An electron is held in a plane and attracted to a fixed nucleus by the ordinary Coulomb potential $-1/r$ (atomic units). To find its states without angular momentum, a shooting method picks a trial energy $E<0$, starts the radial function $R$ with a finite positive value at the origin, and follows it outward. A trial is accepted if $R$ vanishes at a hard wall of radius $r_w$. The black curves mark every accepted pair of wall and trial value $\lambda$, where $E=-1/(2\lambda^2)$. The dashed lines show ordinary three-dimensional hydrogen for comparison.

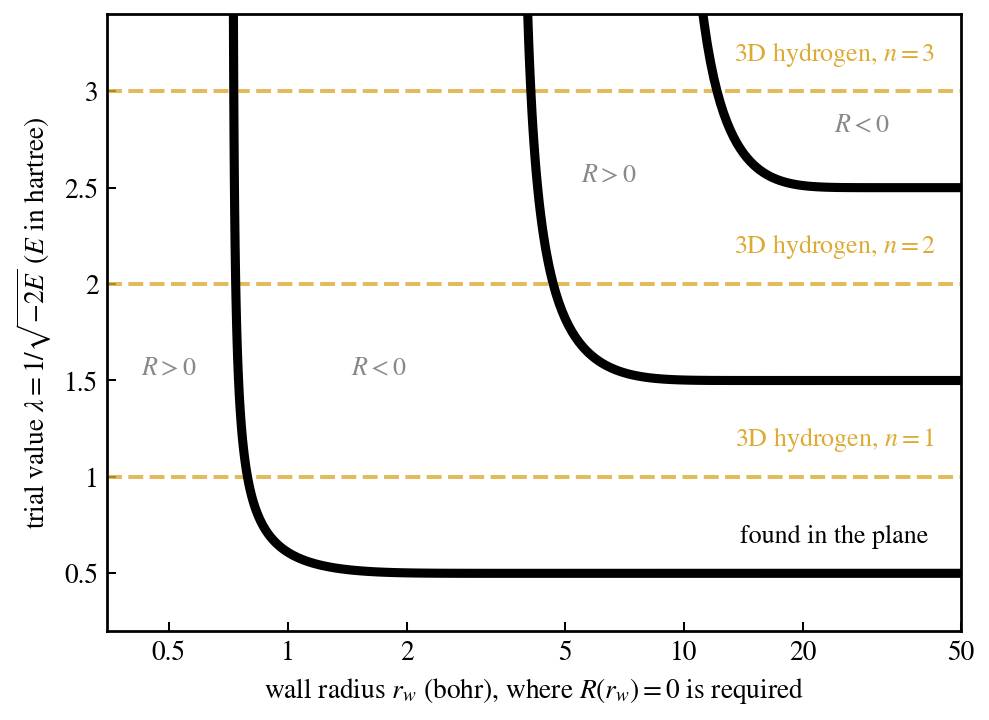

**1. The wall is set at 5 bohr. Which of the levels found can be trusted as levels of the unconfined atom?**

Go straight up from $r_w=5$. The first black curve is met on its flat part, where moving the wall no longer changes the answer, so that level is converged. The second is met on its bend, at $\lambda\approx1.8$, which gives $E\approx-0.15$ hartree. Follow the same curve right to its plateau, and the energy settles at $-0.22$ hartree. The wall has removed about a third of the binding. One setting can therefore be ample for one level and poor for the next.

**2. With the wall at 20 bohr, a program tries $\lambda=1$ and $\lambda=3$ and finds the same sign of $R(r_w)$ at both. May it conclude that no level lies between them?**

No. Climb the vertical line at $r_w=20$ from the lowest dashed line to the highest and count the black curves crossed. Each crossing flips the sign, so an even number of levels leaves the end signs equal.

Counting nodes removes the ambiguity. Read the figure horizontally: at fixed $\lambda$, each black curve marks a radius where that trial function passes through zero. Between the origin and 20 bohr, the trial at $\lambda=1$ has one node and the trial at $\lambda=3$ has three. The difference is the number of levels skipped. A safe search first uses node counts to isolate each level, then uses the sign to bisect.

**3. Suppose the wall is placed so that the lowest level comes out 0.1 too high in $\lambda$, and in another run the third level does. Are these equally bad results?**

Find the two points 0.1 above the plateaus of the first and third curves. The third level needs a wall roughly fifteen times farther out, since its wavefunction is more extended. Yet the energy errors are ordered the other way:

- lowest level: $-\dfrac{1}{2(0.6)^2}+2\approx0.61$ hartree
- third level: $-\dfrac{1}{2(2.6)^2}+0.08\approx0.006$ hartree

A small change $\delta\lambda$ shifts the energy by about $\delta\lambda/\lambda^3$, so a fixed tolerance in $\lambda$ is far stricter in energy for high levels. The sign of the error is also known. A function that vanishes at a small wall remains an allowed trial function in a larger disc, so enlarging the disc can only lower each level. That is why every curve descends to the right, and why a finite wall gives energies that are too high.

**4. With the wall at 0.6 bohr, the search finds nothing. Would extending the range of $\lambda$ upward help?**

It would not. The first curve becomes almost vertical to the right of 0.6 bohr, and its limit can be calculated. Letting $\lambda\to\infty$ means $E\to0$, where the regular solution is the Bessel function $J_0(\sqrt{8r})$. Its first zero, at argument 2.405, gives

$$r_w=\frac{2.405^2}{8}\approx0.723\ \text{bohr}.$$

In a smaller disc, even the lowest state has positive energy. The state exists, but no real $\lambda$ can represent it. The remedy is to scan $E$ itself, through zero.

The second curve is a different case. It leaves the top of the frame near 4.0 bohr, while the second Bessel zero, 5.520, puts its limit at $5.520^2/8\approx3.81$ bohr. For a wall between these radii, a larger range of $\lambda$ does recover a missing second level. An empty search can thus mean either that the range is too short or that the variable cannot reach the state, and the solution at $E=0$ tells which.